**At "differentiate twice".** Let the electronic Hamiltonian $H(\mathbf R)$ have a complete, discrete, orthonormal set of eigenstates $|j\rangle$, nondegenerate and twice differentiable at the point considered. The nuclear coordinates are Cartesian, with one mass $M$, and dot products carry no complex conjugation. Define

$$\mathbf F_{ij}=\langle i|\nabla j\rangle,\quad G_{ij}=\langle i|\nabla^2 j\rangle,\quad \mathbf h_{ij}=\langle i|\nabla H|j\rangle,\quad \Delta_{ij}=E_j-E_i .$$

One derivative of $(H-E_j)|j\rangle=0$ gives $\mathbf h_{jj}=\nabla E_j$ and, for $i\ne j$, $\mathbf F_{ij}=\mathbf h_{ij}/\Delta_{ij}$. A second gives

$$(\nabla^2H-\nabla^2E_j)|j\rangle+2(\nabla H-\nabla E_j)\cdot|\nabla j\rangle+(H-E_j)|\nabla^2j\rangle=0 .$$

Project on $\langle i|$ with $i\neq j$ and insert the complete set in the middle term:

$$\Delta_{ij}G_{ij}=\langle i|\nabla^2H|j\rangle+2\sum_k\langle i|\nabla H-\nabla E_j|k\rangle\cdot\mathbf F_{kj}.\tag{1}$$

**At the sum over $k$.** The term $k=j$ contains $\mathbf F_{jj}$, which depends on the choice of phase. Under $|j\rangle\to e^{i\gamma_j}|j\rangle$, $\mathbf F_{jj}$ gains $i\nabla\gamma_j$, while $G_{ij}$ gains $2i\nabla\gamma_j\cdot\mathbf F_{ij}$ and an overall phase factor. Hence $\tilde G_{ij}=G_{ij}-2\mathbf F_{ij}\cdot\mathbf F_{jj}$ has a modulus independent of that choice. Separating $k=i$ as well turns (1) into

$$\tilde G_{ij}=\frac{\langle i|\nabla^2H|j\rangle}{\Delta_{ij}}-\frac{2\,\mathbf h_{ij}\cdot\nabla\Delta_{ij}}{\Delta_{ij}^2}+2\sum_{k\ne i,j}\frac{\mathbf h_{ik}\cdot\mathbf h_{kj}}{\Delta_{ij}\Delta_{kj}}.\tag{2}$$

Let $\Delta_{ij}$ close while the other gaps stay open and the matrix elements and their sum stay bounded. The first and last terms then grow at most as $\Delta_{ij}^{-1}$. The inverse square of the gap comes from the middle term, and holds if $\mathbf h_{ij}\cdot\nabla\Delta_{ij}$ tends to a nonzero limit.

**At the nuclear equation.** In the Born–Huang expansion $\Psi=\sum_j\chi_j|j\rangle$, the kinetic energy couples $\chi_j$ into the equation for $\chi_i$ through

$$-\frac{\hbar^2}{2M}\left[2\mathbf F_{ij}\cdot(\nabla+\mathbf F_{jj})+\tilde G_{ij}\right].$$

On the diagonal, $G_{jj}=\nabla\cdot\mathbf F_{jj}-\sum_k|\mathbf F_{kj}|^2$ with $\mathbf F_{jj}$ imaginary, so the kinetic operator becomes $-(\hbar^2/2M)(\nabla+\mathbf F_{jj})^2+U$. Two phase-independent energies can thus be compared with the gap:

$$W=\frac{\hbar^2}{2M}|\tilde G_{ij}|,\qquad U=\frac{\hbar^2}{2M}\sum_{k\ne j}|\mathbf F_{kj}|^2 .$$

**At "linear $E\times e$".** For Cu₃, keep the degenerate vibration $(x,y)=\rho(\cos\varphi,\sin\varphi)$ of the equilateral triangle. Normalise it so that $\rho^2$ is the sum of the squared atomic displacements, which makes $M$ the atomic mass. In a basis of two electronic states taken as independent of $\mathbf R$,

$$H=\tfrac{K}{2}\rho^2\,\mathbb 1+\begin{pmatrix}\lambda&\kappa\rho e^{-i\varphi}\\ \kappa\rho e^{i\varphi}&-\lambda\end{pmatrix},$$

with $K,\kappa>0$. The constant $\lambda\ge0$ makes the smallest gap a parameter, and $\lambda=0$ is the pure linear model. The energies are $E_\pm=\tfrac{K}{2}\rho^2\pm\tfrac12\Delta$, with $\Delta=2\sqrt{\lambda^2+\kappa^2\rho^2}$. With $\tan\theta=\kappa\rho/\lambda$ and $0\le\theta\le\pi/2$, choose

$$|+\rangle=\begin{pmatrix}\cos\frac\theta2\\ e^{i\varphi}\sin\frac\theta2\end{pmatrix},\qquad|-\rangle=\begin{pmatrix}-e^{-i\varphi}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.$$

Differentiation gives, with $\theta'=d\theta/d\rho=4\kappa\lambda/\Delta^2$,

$$\mathbf F_{-+}=\frac{e^{i\varphi}}2\left(\theta'\,\mathbf e_\rho+\frac{i\sin\theta}{\rho}\,\mathbf e_\varphi\right),\qquad \mathbf F_{++}=\frac{i(1-\cos\theta)}{2\rho}\,\mathbf e_\varphi .$$

There is no third state, and $\nabla^2H$ has no off-diagonal element. Equation (2) reduces to $\tilde G\equiv\tilde G_{-+}=-2\mathbf F_{-+}\cdot\nabla\Delta/\Delta$. Since $\nabla\Delta=2\kappa\sin\theta\,\mathbf e_\rho$,

$$\tilde G=-e^{i\varphi}\,\frac{2\kappa^2}{\Delta^2}\sin2\theta,\qquad U=\frac{\hbar^2\kappa^2}{2M\Delta^2}(1+\cos^2\theta).\tag{3}$$

**At "by dimensional analysis".** The six quantities $\hbar,M,K,\kappa,\lambda,\rho$ involve three dimensions and form three independent groups:

$$s=\frac\rho\ell,\qquad g=\frac{E_{\rm JT}}{\hbar\omega},\qquad\eta=\frac{\lambda}{2E_{\rm JT}},$$

where $\ell=\lambda/\kappa$, $\omega=\sqrt{K/M}$ and $E_{\rm JT}=\tfrac12\kappa^2/K$. The eigenvectors contain neither $K$ nor $M$, and $G$ is an inverse length squared. Therefore $|\tilde G|$ is $\kappa^2/\Delta^2$ times a function of $s=\tan\theta$. This fixes the inverse-square law when $\rho$ and $\lambda$ shrink together at fixed $s$. It leaves the coefficient open, and (3) supplies it as $2\sin2\theta$.

**At the cone itself.** For $\lambda=0$ and $\rho>0$ that coefficient is zero: $\mathbf F_{-+}$ is azimuthal and $\nabla\Delta$ is radial. The single-valued states above give

$$G_{-+}=2\mathbf F_{-+}\cdot\mathbf F_{++}=-\frac{e^{i\varphi}}{2\rho^2},$$

so the whole inverse square is the phase-dependent term. Multiplying $|+\rangle$ by $e^{-i\varphi/2}$ makes $\mathbf F_{++}$ and $G_{-+}$ vanish, and the state then changes sign around the origin. In either convention $|\mathbf F_{-+}|=\kappa/\Delta$ and $U=\hbar^2/8M\rho^2=\hbar^2\kappa^2/2M\Delta^2$.

**At "small" and "large".** In terms of $s$, (3) reads

$$|\tilde G|=\frac1{\ell^2}\frac{s}{(1+s^2)^2}=\frac1{\rho^2}\frac{s^3}{(1+s^2)^2},\qquad U=\frac{\hbar^2}{8M\ell^2}\frac{2+s^2}{(1+s^2)^2}.$$

Small $\rho$, small $\kappa$ and large $\lambda$ are the same regime, $s\ll1$, where the binomial series gives

$$|\tilde G|=\frac{\kappa^3\rho}{\lambda^3}(1-2s^2+\dots),\qquad U=\frac{\hbar^2\kappa^2}{4M\lambda^2}\left(1-\tfrac32s^2+\dots\right).$$

For $\lambda>0$, $\tilde G$ therefore vanishes where the gap is smallest. In the opposite regime, $s\gg1$,

$$|\tilde G|=\frac{\lambda}{\kappa\rho^3}(1-2s^{-2}+\dots),\qquad U=\frac{\hbar^2}{8M\rho^2}(1-s^{-4}+\dots).$$

Here $\Delta\simeq2\kappa\rho$, so along a radius $|\tilde G|\simeq8\kappa^2\lambda/\Delta^3$ falls as the inverse cube of the gap.

The crossover depends on which parameter is varied. As a function of $\rho$, $|\tilde G|$ peaks at $s=1/\sqrt3$ with height $3\sqrt3/(16\ell^2)$. As a function of $\kappa$ or $\lambda$, it peaks at $s=\sqrt3$ with height $3\sqrt3/(16\rho^2)$. As $\lambda\to0$, the radial peak moves inward and diverges while $\tilde G\to0$ at each fixed $\rho>0$: the convergence is not uniform.

**At "compared with the gap".** The mass enters through the length $\rho_c=(\hbar^2/16M\kappa)^{1/3}$:

$$\frac U\Delta=\rho_c^3\,\frac{\rho^2+2\ell^2}{(\rho^2+\ell^2)^{5/2}}.\tag{4}$$

This ratio decreases monotonically from $(\lambda_c/\lambda)^3$ at the origin, where $\lambda_c=(\hbar^2\kappa^2/8M)^{1/3}$. For $\lambda>\lambda_c$, $U<\Delta$ everywhere. For $\lambda<\lambda_c$ there is one radius $\rho_*$ at which $U=\Delta$.

For $\ell\ll\rho$, (4) is $(\rho_c/\rho)^3(1-\ell^2/2\rho^2+\dots)$. For $s\ll1$ it is $(\lambda_c/\lambda)^3(1-2s^2+\dots)$. Setting each to one gives

$$\rho_*\simeq\rho_c\left(1-\frac{\ell^2}{6\rho_c^2}\right)\quad(\lambda\ll\lambda_c),\qquad\rho_*\simeq\ell\sqrt{\tfrac32\left(1-\frac\lambda{\lambda_c}\right)}\quad(\lambda\to\lambda_c^-).$$

At fixed $K,\kappa,\lambda$, the energies $U$ and $W$ scale as $M^{-1}$, while $\rho_c$ and $\lambda_c$ scale as $M^{-1/3}$.

**At the potential minimum.** The stiffness $K$ decides where the lower surface has its minimum. For $\eta<1$, $dE_-/d\rho=0$ gives $\Delta=4E_{\rm JT}$ and $\cos\theta=\eta$, on a ring of radius $\rho_m=(\kappa/K)\sqrt{1-\eta^2}$. There

$$\frac W\Delta=\frac{\eta\sqrt{1-\eta^2}}{16g^2},\qquad\frac U\Delta=\frac{1+\eta^2}{64g^2}.$$

At fixed $g$, the first ratio starts as $\eta(1-\eta^2/2)/16g^2$, peaks at $\eta=1/\sqrt2$ and vanishes at $\eta=1$. For $\eta\ge1$ the minimum is at the origin, with $W=0$ and $U/\Delta=1/(32g^2\eta^3)$. In the pure linear model the ring lies outside $\rho_c$ for $g>1/8$ and inside it for $g<1/8$.

**At "for Cu₃".** Take $M$ = 63.5 amu and the assumed model parameters $\hbar\omega$ = 15 meV, $E_{\rm JT}$ = 40 meV and $\lambda$ = 5 meV. The following results belong to this model. Its constants are $K$ = 3.42 eV/Å², $\kappa$ = 0.523 eV/Å, $g$ = 2.67 and $\eta$ = 0.0625. The crossover scales are $\ell$ = 0.00956 Å, $\rho_c$ = 0.0199 Å and $\lambda_c$ = 13.1 meV. Equation (3), with $\rho_*$ found numerically from (4), gives:

| Point | $\rho$ (Å) | $\Delta$ (meV) | $\lvert\tilde G\rvert$ (Å⁻²) | $W$ (meV) | $U$ (meV) |
|---|---|---|---|---|---|
| Origin | 0 | 10 | 0 | 0 | 180 |
| Peak, $\ell/\sqrt3$ | 0.00552 | 11.5 | 3550 | 117 | 118 |
| Crossover, $\rho_*$ | 0.0189 | 22.1 | 900 | 29.6 | 22.1 |
| Minimum, $\rho_m$ | 0.153 | 160 | 2.67 | 0.0877 | 0.353 |

At the peak both $W$ and $U$ exceed the gap. On the ring of minima both are below one hundredth of it, and $|\tilde G|$ is smaller than the dimensional estimate $2\kappa^2/\Delta^2$ by a factor of 8.02. Setting $\lambda=0$ moves the ring to 0.153 Å, where $W=0$ and $U$ = 0.352 meV.

Compared with the gap $\Delta$ along a radius, for the Cu₃ model with $\lambda$ = 5 meV, the energies $W$ and $U$ are large only well inside the ring of minima $\rho_m$. Toward the origin $U$ levels off at 180 meV, while $W$ passes through its peak at $\ell/\sqrt3$ and then vanishes linearly. Outward, $U$ drops below the gap at $\rho_*$ = 0.0189 Å, and for $\rho\gg\ell$ the logarithmic axes show $U$ falling as $\rho^{-2}$ and $W$ as $\rho^{-3}$.

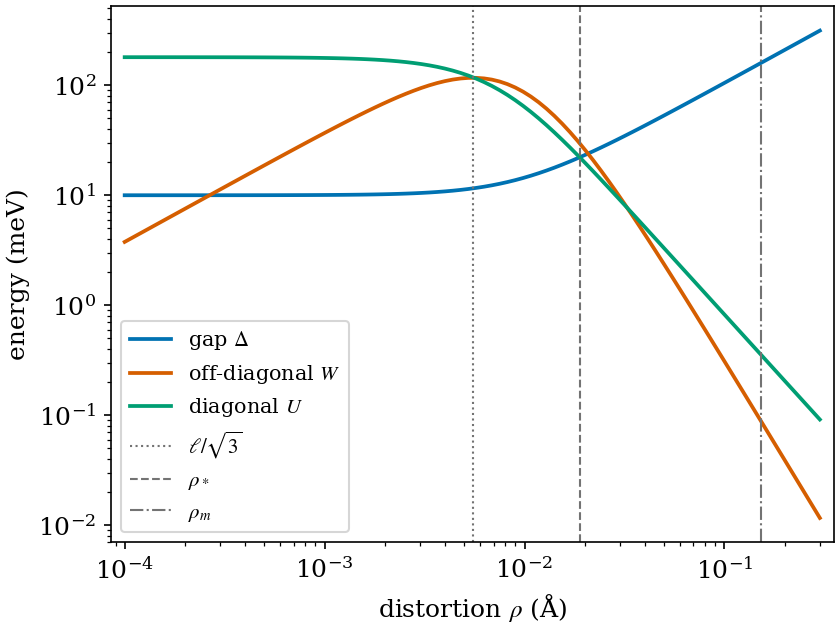

